Diffusive erasure of an injector pattern: an inverse problem

A showerhead feeds WF₆ through a square array of holes of pitch p = 5 mm into a downward stream of argon and hydrogen. Just below the plate the WF₆ concentration carries the pattern of the holes, and lateral diffusion erases this pattern as the gas moves on. From the fading pattern we infer the diffusivity D of WF₆ in the carrier and the radius r of the sources, each with its error.

Model and data

The plate is the plane z = 0, the coordinate z increases downstream, and x and y are measured from the centre of a hole. The model rests on these premises.

(a) The state is steady, and temperature, pressure and carrier composition are uniform.
(b) The carrier leaves the whole face of the plate with a uniform velocity V along z and keeps this velocity.
(c) WF₆ is dilute, does not disturb the flow, does not react in the gas and obeys Fick's law with constant D.
(d) WF₆ enters with a uniform flux across discs of radius r < p/2, and with zero flux between them.
(e) The array is unbounded and the gas fills the half-space z > 0, so there is no reflection from a wafer.

The concentration c is periodic and even in x and y. It is therefore a Fourier series in cos φ, where φ = 2π(mx + ny)/p with integers m and n, and each term has the wavenumber q = (2π/p)√(m² + n²). With ⟨ ⟩ for the average over one cell of the array at fixed z, define the ripple amplitude as

A(z) = ⟨c cos φ⟩/⟨c⟩.   (1)

Then c/⟨c⟩ is the sum of A cos φ over all pairs (m, n). By the symmetry of the square, the four pairs (±1, 0) and (0, ±1) share one amplitude A₁, with q₁ = 2π/p = 1.257 mm⁻¹. We call them family 1. The four pairs (±1, ±1) form family 2, with amplitude A₂ and q₂ = √2 q₁ = 1.777 mm⁻¹.

The following readings, at N = 5 distances from the plate, were made for this exercise and rounded as data are.

z (mm)     A₁ (%)     A₂ (%)
1.0        25.3       10.7
2.0        11.2       3.15
3.0        5.29       0.869
4.0        2.44       0.244
5.0        1.09       0.0718

Each value of Y = ln A carries an independent Gaussian error of standard deviation σ = 0.02. A separate reading, also made up, gives V = 0.30 m/s with an independent relative standard deviation of 2 %. The pitch and, until stated otherwise, the distances are free of error. Errors are propagated to first order, and ± denotes one standard deviation. The inferred parameters belong to this model and these readings; they are not measured properties of WF₆ or of a reactor.

The forward problem

Under the premises, conservation of WF₆ reads

V ∂c/∂z = D (∂²c/∂x² + ∂²c/∂y² + ∂²c/∂z²).   (2)

Write k = V/D. A term exp(−az) cos φ satisfies (2) if −Va = D(a² − q²), that is, if

a² + ka = q².   (3)

For q > 0 the two roots have the product −q², so one is positive and one negative. The negative root gives a term that grows without bound downstream, and premise (e) excludes it. The ripple therefore decays as exp(−az), with

a = √(V²/(4D²) + q²) − V/(2D).   (4)

Equation (3) shows that a < q: the flow carries the pattern farther than diffusion in still gas would. For k ≪ q, expansion of (4) gives a ≈ q − k/2. For k ≫ q it gives a ≈ Dq²/V, which is lateral diffusion at the rate Dq² acting during the travel time z/V.

The strength of the ripple follows from the inlet condition. The convective and diffusive fluxes together equal the supplied flux j(x, y):

Vc − D ∂c/∂z = j   at z = 0.   (5)

For q = 0 the bounded solution of (2) is a constant, so ⟨c⟩ = ⟨j⟩/V at every z. For q > 0, multiplying (5) by cos φ and averaging gives (V + Da)⟨c cos φ⟩ = ⟨j⟩F at z = 0, where F is the mean of cos φ over one disc. On a circle of radius ρ about the centre of the disc, the mean of cos φ is the Bessel function J₀(qρ). The integral of ρJ₀(qρ) from 0 to r is rJ₁(qr)/q, so

F(qr) = 2J₁(qr)/(qr).   (6)

By (3), V/(V + Da) = k/(k + a) = 1 − a²/q². The forward model is thus

A(z) = F(qr) (1 − a²/q²) exp(−az).   (7)

V and D enter (7) through their ratio k. The amplitudes can therefore determine k and r, and the separate reading of V is needed to turn k into D.

Inversion of each family

According to (7), Y is a straight line in z with slope −a. Let z̄ = 3.0 mm be the mean of the distances zᵢ, and let S = Σ(zᵢ − z̄)² = 10.0 mm². The least-squares line through the readings of one family is Ȳ − â(z − z̄), with

Ȳ = (1/N) ΣYᵢ,   â = −(1/S) Σ(zᵢ − z̄)Yᵢ.   (8)

Both estimates are linear in the Yᵢ. Summing the squares of the coefficients gives the variances σ²/N for Ȳ and σ²/S for â. Their covariance is proportional to Σ(zᵢ − z̄) and vanishes. For either family the standard deviations are 0.0089 for Ȳ and 0.0063 mm⁻¹ for â.

Solving (3) for k and (7) for F gives

k = (q² − â²)/â,   F(qr) = exp(Ȳ + âz̄)/(1 − â²/q²).   (9)

A positive k requires 0 < â < q, which both families satisfy. To see that r is unique, put ξ = qr and use dF/dξ = −2J₂(ξ)/ξ. The function J₂ is positive up to its first positive zero at ξ = 5.14, while r < p/2 restricts ξ to values below √2 π = 4.44 in both families. F therefore falls monotonically over the allowed range, and (9) has at most one solution for r.

How the errors carry through

Differentiating (3) at fixed q gives (2a + k)δa + a δk = 0. Since 2a + k = (q² + a²)/a,

δa = −g δk,   g = a²/(q² + a²).   (10)

Next take the logarithm of (7). The derivative of ln(1 − a²/q²) with respect to a is −2a/(q² − a²), which equals −2/k by (3). The derivative of ln F with respect to r is −h, where h = qJ₂(qr)/J₁(qr). Hence

δY(z) = −(z + 2/k)δa − h δr = g(z + 2/k)δk − h δr.   (11)

Set z = z̄ and abbreviate L = z̄ + 2/k. Errors δȲ and δâ in the fitted line then produce

δk = −δâ/g,   δr = −(δȲ + L δâ)/h.   (12)

Because δȲ and δâ are uncorrelated, the standard deviations are

σ(k) = σ/(g√S),   σ(r) = (σ/h) √(1/N + L²/S).   (13)

The slope error reaches r by two routes, which are the two terms of L: the extrapolation of the line from z̄ back to the plate, and the inlet factor 1 − a²/q². Both errors in (12) contain −δâ with a positive coefficient, so they are positively correlated.

Equations (8), (9) and (13) give:

Quantity      Family 1      Family 2
Ȳ      -2.947      -4.739
â (mm⁻¹)      0.781      1.257
F      0.892      0.759
g      0.279      0.333
h (mm⁻¹)      0.309      0.710
k (mm⁻¹)      1.240 ± 0.023      1.257 ± 0.019
r (mm)      0.754 ± 0.099      0.816 ± 0.043

The two values of k differ by less than the standard deviation of their difference, and so do the two values of r. The agreement in k tests the dependence on q in (4), since two different decay constants have to yield the same V/D. Family 2 gives the smaller error in r because its h is larger. For qr ≪ 1 the leading terms of the Bessel functions give h ≈ q²r/4, so in this limit (13) makes σ(r) proportional to 1/q² when k, r, the distances and the error σ in ln A are held fixed.

Equation (13) also shows which flow suits the determination of k from one slope. With s = a/q, so that k = q(1 − s²)/s,

σ(k)/k = [σ/(q√S)] (1 + s²)/[s(1 − s²)].   (14)

Hold q, σ and the distances fixed. The factor containing s diverges in weak flow, s → 1, where k is found from the small difference q − a. It also diverges in strong flow, s → 0, where the slope itself vanishes. Its derivative is zero when s⁴ + 4s² − 1 = 0, that is, at s² = √5 − 2. This corresponds to k/q = 1.57, where the factor has its minimum of 3.33. Family 1 has k/q = 0.987 and a factor of 3.64.

Joint fit

The two families share one k and one r. To impose this, minimise χ², the sum over all ten readings of the squared difference between measured and model Y, divided by σ². Each model curve is a straight line, and the residuals about the line (8) are orthogonal both to a constant and to z − z̄. The sum therefore separates:

χ² = χ₀² + Σ (Nu² + Sv²)/σ².   (15)

Here and below Σ runs over the two families. The term χ₀² = 5.86 comes from the scatter about the two free lines, while u = Ȳ − Y(z̄) and v = â − a compare each line with the model at a trial pair (k, r).

By (10) and (11), a step (Δk, Δr) changes u into u − gLΔk + hΔr and v into v + gΔk. Setting the derivatives of (15) with respect to Δk and Δr to zero gives

W₁₁Δk + W₁₂Δr = b₁,   W₁₂Δk + W₂₂Δr = b₂,   (16)

where

W₁₁ = Σ g²(S + NL²)/σ²,   W₁₂ = −Σ NgLh/σ²,   W₂₂ = Σ Nh²/σ²,
b₁ = Σ g(NLu − Sv)/σ²,   b₂ = −Σ Nhu/σ².

The errors of u and v are those of Ȳ and â, with variances σ²/N and σ²/S. Inserting them shows that the covariance matrix of (b₁, b₂) is the symmetric matrix W itself. The covariance matrix of the fitted parameters is then W⁻¹WW⁻¹ = W⁻¹, or

σ(k)² = W₂₂/det W,   σ(r)² = W₁₁/det W,   cov(k, r) = −W₁₂/det W.   (17)

We start from the values of family 2 and apply (16) twice, recomputing the coefficients each time. The second step moves each parameter by less than a tenth of its standard deviation. The result is

k = 1.251 ± 0.011 mm⁻¹,   r = 0.804 ± 0.031 mm,

with a correlation coefficient of 0.93. Both errors are smaller than those from either family alone. The minimum is χ² = 6.2. Ten readings and two parameters leave 8 degrees of freedom, for which χ² has mean 8 and standard deviation 4, so the readings are consistent with the model.

Finally D = V/k, and the independent errors of V and k add in quadrature:

[σ(D)/D]² = [σ(V)/V]² + [σ(k)/k]².   (18)

This gives

D = 2.397 ± 0.053 cm²/s.

The amplitudes contribute a relative error of 0.91 %, less than the 2 % of the velocity reading. The error of V does not enter r, which was found without using V.

An error common to all readings

Suppose the position of the plate is misjudged, so that every true distance is zᵢ + δz. All Y of one family are then displaced by −a δz. The slopes â are unchanged, and so are the values of k from (9). The joint fit does move, by the solution of (16) with u = −a δz and v = 0.

For δz = 0.02 mm the fitted k shifts by −0.0026 mm⁻¹, less than half its standard deviation. The fitted r shifts by 0.032 mm, about one standard deviation. The quoted error of r thus presupposes that the plate is located to better than this δz.

The distance needed to erase the pattern

Family 1 contributes 2A₁(cos q₁x + cos q₁y) to c/⟨c⟩, a ripple of peak-to-peak height 8A₁. By (7) this falls to a prescribed level η at

z* = (1/a₁) ln[8A₁(0)/η].   (19)

The joint fit gives a₁ = 0.778 mm⁻¹ and A₁(0) = 0.541. Since Y(z*) is fixed by η, errors in the parameters must satisfy δY − a₁δz* = 0, with δY from (11). Therefore

δz* = α δk + β δr,   α = g₁(z* + 2/k)/a₁,   β = −h₁/a₁,

where g₁ and h₁ are the coefficients of family 1 at the joint solution. The variance is

σ(z*)² = α²σ(k)² + β²σ(r)² + 2αβ cov(k, r).   (20)

For η = 1 % the result is z* = 7.802 ± 0.026 mm. Without the covariance term the error would come out larger, at 0.040 mm. A larger k preserves the ripple farther downstream, whereas a larger r weakens it at the source. The errors of k and r are positively correlated, so their effects on the erasure distance partly cancel.

The plot below shows the readings of both families on a logarithmic scale, together with the model (7) at the joint values k = 1.251 mm⁻¹ and r = 0.804 mm. This one pair of parameters reproduces both sets of readings, with the slower decay belonging to family 1. Extended beyond the last reading, the line of family 1 reaches the level η/8 for η = 1 % at z*, where A₂ has fallen to only 1.7 % of A₁.

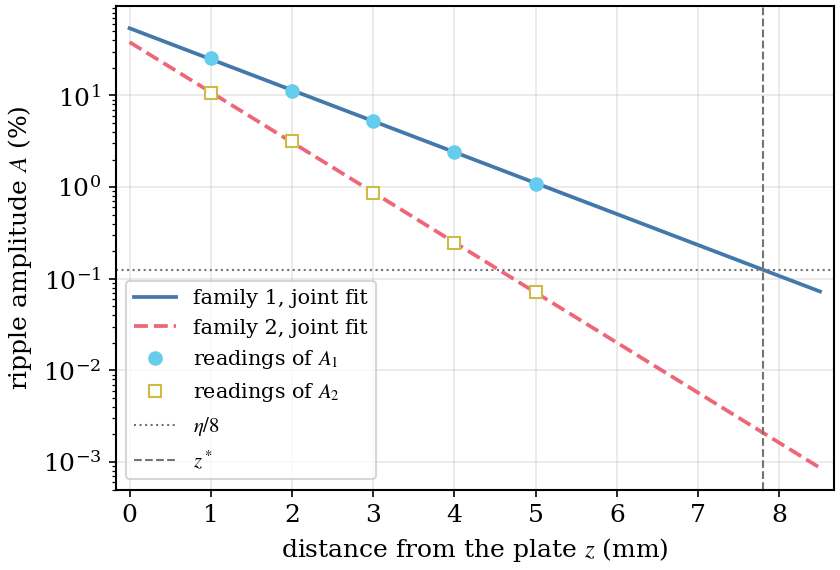

